# Which ramp to use for the oxide viscosity

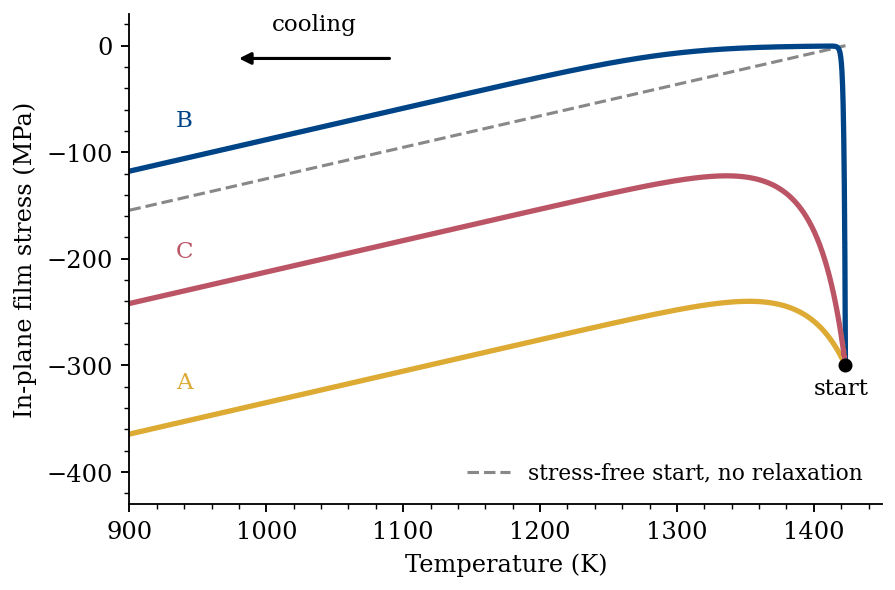

Hi Tevita,

Use ramp C, 30 K/min, and take the viscosity from the top of its hump. You don't have to know the film's modulus or its starting stress for that, but the film must still be strongly compressed when cooling begins, so don't soak it first.

The curves are calculated for a thin oxide on a thick silicon wafer, treated as a Maxwell solid with a single relaxation time at each temperature. Ramp A is 100 K/min and B is 1 K/min. All three films start with an assumed 300 MPa of compression.

The hump exists because two processes compete. Silicon contracts more than oxide, which adds compression at the same amount per kelvin on every ramp. Viscous flow removes compression, at a rate proportional to the stress and inversely proportional to the viscosity. At the hot end of C flow wins easily: contraction alone could sustain only about 9 MPa there, and the film carries 300. But the viscosity grows by a factor $e$ roughly every 30 K of cooling, so the stress that contraction can sustain climbs steeply while the actual compression falls. The two meet at the top of the hump, and from there on contraction wins.

At that point the stress is momentarily constant, so the elastic strain is too. All the mismatch strain is being taken up by flow, and the modulus drops out:

$$\eta_{\text{top}}=\frac{|\sigma_{\text{top}}|}{6\,q\,\Delta\alpha}$$

Here $\eta$ is the shear viscosity, $\sigma$ the in-plane stress, $q$ the cooling rate and $\Delta\alpha$ the difference in expansion coefficient, 3.5 ppm/K in this model. The starting stress affects where the top falls, but not this relation.

For C, I read about −120 MPa near 1335 K. With $q=0.5$ K/s,

$$\eta_{\text{top}}\approx\frac{1.2\times10^{8}\ \text{Pa}}{6\times0.5\ \text{K/s}\times3.5\times10^{-6}\ \text{K}^{-1}}\approx1.1\times10^{13}\ \text{Pa s}.$$

The viscosity law fed into the calculation gives $1.2\times10^{13}$ Pa s at that temperature, so the reading recovers it well.

Ramp A makes a good second point. Compare the heights of the two tops: the stress ratio is clearly smaller than the ratio of cooling rates, 3.3. The viscosity at A's top must therefore be the lower of the two, which fits its position on the temperature axis. I wouldn't take an activation energy from this pair, though, because the tops are too close together in temperature.

B is no use for this purpose. It has a top as well, but at less than 1 MPa of compression, pressed against the zero line just after the steep rise. Slow cooling is how you erase growth stress, and it also leaves almost nothing to measure at the balance point.

Two practical points for the run:

- **Bring the stress in from colder.** At the 1423 K start the relaxation time is only about a minute, so a five-minute hold erases the 300 MPa and the hump with it. Grow the film near 900 °C instead, where the model's relaxation time is days, heat it at 100 K/min or faster, and start the ramp at once. Heating removes part of the compression, but the method doesn't need the full 300 MPa. The hump also disappears if you cool too fast: for a 300 MPa start at 1423 K, the limit is about 1000 K/min.
- **Put your effort into the temperature.** The top is so flat that moving 10 K to either side changes the stress by only about 0.5 MPa. The stress reading is therefore forgiving, but a 10 K error in locating the top puts the viscosity wrong by roughly a third for the temperature you assign to it. Fit a parabola through the top rather than picking the highest point.

The model uses rough typical oxide properties and a constant $\Delta\alpha$, so for the real wafer insert the expansion difference at the temperature of the top. It also leaves out structural relaxation of the glass. If A and C give viscosities that don't fit one reasonable temperature curve, that would be one suspect, along with thermometer lag.

Best,
Ingrid